\section*{Potential steps in a SiO$_2$/HfO$_2$/SiO$_2$ model stack}

\subsection*{Conventions}

\begin{itemize}
\item S is SiO$_2$, H is HfO$_2$. The axis $z$ points from substrate to gate, with $z=0$ in the middle of the H layer. H fills $|z|<b$; an S layer lies on either side.
\item $\varphi(z)$ is the macroscopically averaged electrostatic potential, less one bulk reference constant per oxide. The field $E$ is positive toward the gate, so $\varphi$ has slope $-E$ inside a layer.
\item $D(A,B)$ is the jump of $\varphi$ on crossing from $A$ into $B$ along $+z$. Interfaces of the same kind and order have the same $D$.
\item Write $D_1=D(\mathrm S,\mathrm H)$ for the lower interface and $D_2=D(\mathrm H,\mathrm S)$ for the upper one.
\end{itemize}

\subsection*{Additive steps telescope}

Suppose each oxide $X$ has a number $f(X)$ such that
\begin{equation}
D(A,B)=f(B)-f(A).
\label{eq:add}
\end{equation}
For layers $A_0,A_1,\dots,A_n$ the steps then sum to
\begin{equation}
\sum_{k=0}^{n-1}\left[f(A_{k+1})-f(A_k)\right]=f(A_n)-f(A_0).
\label{eq:tel}
\end{equation}
Every inserted layer enters once with each sign and cancels. If $A_n=A_0$, the sum is zero.

For two oxides, define the loop sum and the half-difference
\begin{equation}
\delta=D_1+D_2,\qquad u=\tfrac12(D_1-D_2).
\label{eq:def}
\end{equation}
Equation \eqref{eq:add} gives $\delta=0$ and $u=f(\mathrm H)-f(\mathrm S)$. Conversely, if $\delta=0$, the choice $f(\mathrm S)=0$, $f(\mathrm H)=D_1$ satisfies \eqref{eq:add} at both interfaces. So $\delta=0$ is equivalent to additivity here.

A change of the bulk reference constants by $m(X)$ replaces $f(X)$ by $f(X)-m(X)$. It changes $u$ and leaves $\delta$ alone. A constant added to all $f$ changes neither.

\subsection*{Problem}

The following potentials are made up for this exercise, in the form a calculation for such a stack would give, and rounded to the last digit shown.

\begin{center}
\begin{tabular}{llll}
layer & position & $z$ (nm) & $\varphi$ (V)\\ \hline
lower S & $-(b+r)$ & $-3.0$ & 0.842\\
lower S & $-(b+q)$ & $-2.0$ & 0.637\\
H & $-p$ & $-1.0$ & 0.941\\
H & $+p$ & $1.0$ & 0.863\\
upper S & $b+q$ & $2.0$ & 0.322\\
upper S & $b+r$ & $3.0$ & 0.118
\end{tabular}
\end{center}

The half-thickness is $b=1.5$ nm, with standard error $\sigma_b=0.02$ nm. The distances from the interfaces are $q=0.5$ nm and $r=1.5$ nm. Each potential has an independent standard error $\sigma=3$ mV, rounding included. The error of $b$ is independent of these, and the positions $z$ are taken as free of error.

Premises: the field is uniform in each layer, and there is no free charge in the layers or at the interfaces.

Find $u$, $\delta$, the fields $E_{\mathrm S}$ and $E_{\mathrm H}$, and the permittivity ratio $\varepsilon_{\mathrm H}/\varepsilon_{\mathrm S}$, with errors. Are the data compatible with additivity?

\subsection*{Solution: split into even and odd parts}

Let $c=\varphi(0)$. Without free charge the displacement is continuous, so both S layers have the same field. At distance $x$ beyond the interfaces,
\begin{align}
\varphi(b+x)&=c-E_{\mathrm H}b+D_2-E_{\mathrm S}x,\\
\varphi(-b-x)&=c+E_{\mathrm H}b-D_1+E_{\mathrm S}x.
\end{align}
The minus sign before $D_1$ arises because the lower interface is crossed against $+z$ when starting from the middle.

Half the sum and half the difference of the readings at $\pm z$ are
\begin{align}
s_e(x)&=c-u, & s_o(x)&=\tfrac12\delta-E_{\mathrm H}b-E_{\mathrm S}x,
\label{eq:S}\\
h_e&=c, & h_o&=-E_{\mathrm H}p,
\label{eq:H}
\end{align}
with $s$ for S and $h$ for H. The even part carries $u$ and no field. The odd part carries $\delta$ and the fields.

The data give, in mV:
\begin{center}
\begin{tabular}{lll}
pair & even & odd\\ \hline
$\pm p$ & 902.0 & -39.0\\
$\pm(b+q)$ & 479.5 & -157.5\\
$\pm(b+r)$ & 480.0 & -362.0
\end{tabular}
\end{center}

\paragraph{Least squares.} For the residuals $\rho_\pm$ of a pair,
\begin{equation}
\rho_+^2+\rho_-^2=2\left(\frac{\rho_++\rho_-}{2}\right)^2+2\left(\frac{\rho_+-\rho_-}{2}\right)^2 .
\end{equation}
The sum of squares therefore splits into an even and an odd part, which are minimised separately.

Even part: three data, two unknowns. The number $c-u$ is fitted by the mean of the two S values, and $c$ by $h_e$:
\begin{equation}
u=h_e-\tfrac12\left[s_e(q)+s_e(r)\right]=422.2\ \text{mV}.
\label{eq:u}
\end{equation}

Odd part: three data, three unknowns, so the equations are solved with zero residual:
\begin{align}
E_{\mathrm H}&=-\frac{h_o}{p}=39.0\ \text{mV/nm},\\
E_{\mathrm S}&=\frac{s_o(q)-s_o(r)}{r-q}=204.5\ \text{mV/nm},\\
\delta&=2\left[\frac{r\,s_o(q)-q\,s_o(r)}{r-q}-\frac{b}{p}\,h_o\right]=6.5\ \text{mV}.
\label{eq:d}
\end{align}
The fraction in \eqref{eq:d} is the extrapolation of $s_o$ to the interface. The last term adds back $E_{\mathrm H}b$.

Continuity of displacement, $\varepsilon_{\mathrm S}E_{\mathrm S}=\varepsilon_{\mathrm H}E_{\mathrm H}$, gives
\begin{equation}
\frac{\varepsilon_{\mathrm H}}{\varepsilon_{\mathrm S}}=\frac{E_{\mathrm S}}{E_{\mathrm H}}=5.24.
\end{equation}

\subsection*{How the errors carry through}

\paragraph{Readings.} Half the sum and half the difference of two independent readings each have variance $\sigma^2/2$. Their covariance is $(\sigma^2-\sigma^2)/4=0$. Hence errors of even quantities are uncorrelated with errors of odd ones.

From \eqref{eq:u},
\begin{equation}
\sigma_u^2=\frac{\sigma^2}{2}\left(1+\frac14+\frac14\right)=\frac34\sigma^2,
\qquad \sigma_u=2.6\ \text{mV}.
\end{equation}
From \eqref{eq:d}, with $b$ held fixed,
\begin{equation}
\sigma_{\delta,\varphi}^2=2\sigma^2\left[\frac{q^2+r^2}{(r-q)^2}+\frac{b^2}{p^2}\right],
\qquad \sigma_{\delta,\varphi}=9.2\ \text{mV}.
\end{equation}
The two terms in the bracket come from extrapolating to the interface from the S side and from the H side.

\paragraph{Thickness.} The readings sit at fixed $z$, so a change of $b$ changes $q$ and $r$ by the opposite amount, while $r-q$ stays. Differentiating \eqref{eq:d} gives
\begin{equation}
\frac{\partial\delta}{\partial b}=2(E_{\mathrm H}-E_{\mathrm S}),
\qquad
\sigma_{\delta,b}=2|E_{\mathrm H}-E_{\mathrm S}|\,\sigma_b=6.6\ \text{mV}.
\end{equation}
To first order the independent errors combine to
\begin{equation}
\sigma_\delta=\sqrt{\sigma_{\delta,\varphi}^2+\sigma_{\delta,b}^2}=11.4\ \text{mV}.
\end{equation}
Since $b$ does not occur in \eqref{eq:u}, its error does not reach $u$.

\paragraph{Fields and permittivity ratio.} The fields use different pairs, so their errors are independent:
\begin{equation}
\sigma_{E_{\mathrm H}}=\frac{\sigma}{\sqrt2\,p}=2.1\ \text{mV/nm},\qquad
\sigma_{E_{\mathrm S}}=\frac{\sigma}{r-q}=3.0\ \text{mV/nm}.
\end{equation}
For the ratio $\kappa=E_{\mathrm S}/E_{\mathrm H}$, to first order,
\begin{equation}
\sigma_\kappa=\kappa\sqrt{\left(\frac{\sigma_{E_{\mathrm S}}}{E_{\mathrm S}}\right)^2+\left(\frac{\sigma_{E_{\mathrm H}}}{E_{\mathrm H}}\right)^2}=0.30.
\end{equation}

\paragraph{Shared errors.}
\begin{itemize}
\item An error $\eta$ in the reference constant of H shifts both H readings alike. It moves $u$ by the shift of $h_e$ and leaves $\delta$ unchanged.
\item A spurious tilt $\lambda z$ in all six readings leaves the even parts unchanged. In \eqref{eq:d} the extrapolated S value gains $\lambda b$, and the H term subtracts $(b/p)\lambda p=\lambda b$. So $\delta$ is unchanged too, while both fields shift by $-\lambda$.
\end{itemize}

\subsection*{Checks on the premises}

Six readings fix five unknowns, which leaves one test. By \eqref{eq:S}, the two even S values should agree:
\begin{equation}
w=s_e(q)-s_e(r)=-0.5\ \text{mV},\qquad \sigma_w=\sigma .
\end{equation}
The minimum of the sum of squares is $w^2$. The data pass, since $|w|<\sigma$.

What $w$ tests follows from allowing sheet charge at the interfaces. The S fields may then differ, $E_{\mathrm t}$ above and $E_{\mathrm b}$ below, and
\begin{align}
s_e(x)&=c-u-\tfrac12(E_{\mathrm t}-E_{\mathrm b})x,\\
s_o(x)&=\tfrac12\delta-E_{\mathrm H}b-\tfrac12(E_{\mathrm t}+E_{\mathrm b})x.
\end{align}
Thus
\begin{equation}
E_{\mathrm t}-E_{\mathrm b}=\frac{2w}{r-q}=-1.0\pm6.0\ \text{mV/nm}.
\end{equation}
By Gauss's law this difference times $\varepsilon_{\mathrm S}$ is the net sheet charge of the two interfaces. The estimate \eqref{eq:d} still holds with such charge, because it extrapolates $s_o$ to $x=0$. For $u$ the mean must be replaced by an extrapolation:
\begin{equation}
u'=h_e-\frac{r\,s_e(q)-q\,s_e(r)}{r-q}=422.8\pm4.0\ \text{mV},
\end{equation}
\begin{equation}
\sigma_{u'}^2=\frac{\sigma^2}{2}\left[1+\frac{q^2+r^2}{(r-q)^2}\right].
\end{equation}
The values $u$ and $u'$ differ by less than $\sigma_{u'}$.

\subsection*{Answer}

\begin{center}
\begin{tabular}{lll}
quantity & value & standard error\\ \hline
$u$ (mV) & 422.2 & 2.6\\
$\delta$ (mV) & 6.5 & 11.4\\
$E_{\mathrm S}$ (mV/nm) & 204.5 & 3.0\\
$E_{\mathrm H}$ (mV/nm) & 39.0 & 2.1\\
$\varepsilon_{\mathrm H}/\varepsilon_{\mathrm S}$ & 5.24 & 0.30
\end{tabular}
\end{center}

The loop sum lies within one standard error of zero, so the data are compatible with additivity. They bound a departure from it; they do not prove $\delta=0$. Steps equal in size and sign along $+z$ would require $u=0$, which lies 160 standard errors away.

The position $z$ runs through the stack from substrate to gate in the plot of the fitted potential $\varphi(z)$ and the six readings, with $b=1.5$ nm and the fitted steps and fields held fixed. The potential jumps up on entering H and down by nearly the same amount on leaving it, while its slope is much steeper in the S layers than in H.

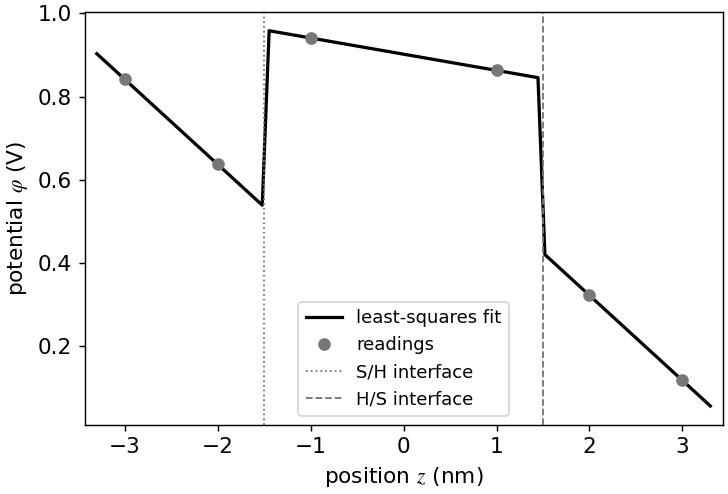

\paragraph{What additivity adds.} Without it, the single steps are $D_1=u+\delta/2$ and $D_2=-u+\delta/2$:
\begin{equation}
D_1=425.5\ \text{mV},\quad D_2=-419.0\ \text{mV},\quad
\sigma_{D}=\sqrt{\sigma_u^2+\tfrac14\sigma_\delta^2}=6.3\ \text{mV}.
\end{equation}
Imposing $\delta=0$ alters the odd fit alone. The estimate of $u$ stays, and $D_1=-D_2=u$ now has the smaller error $\sigma_u$.

\subsection*{Consequences for multilayers}

\paragraph{Flat-band voltage.} Take uncharged oxides between a fixed substrate and gate, with S touching both. At flat band no layer carries a field, so
\begin{equation}
V_{\mathrm{FB}}=K+\sum_{\text{oxide interfaces}}D .
\end{equation}
$K$ holds the work-function difference and the two electrode/S steps. Relative to a pure S layer, the sandwich shifts $V_{\mathrm{FB}}$ by $\delta$, which is zero under additivity. The shift cannot determine $u$: replacing $D_1,D_2$ by $D_1+t,D_2-t$ leaves it unchanged and moves $u$ by $t$. The potentials inside the H layer supply the missing information.

\paragraph{Repeated layers.} Let S be followed by $n$ pairs H/S and a final H. There are $n+1$ steps $D_1$ and $n$ steps $D_2$:
\begin{equation}
T_n=(n+1)D_1+nD_2=u+\left(n+\tfrac12\right)\delta,
\qquad
\sigma_{T}^2=\sigma_u^2+\left(n+\tfrac12\right)^2\sigma_\delta^2 .
\end{equation}
For $n=3$ the data alone give $T_n=445\pm40$ mV. With additivity, $T_n=f(\mathrm H)-f(\mathrm S)=u=422.2\pm2.6$ mV for every $n$. The inserted pairs drop out of the total and of its error.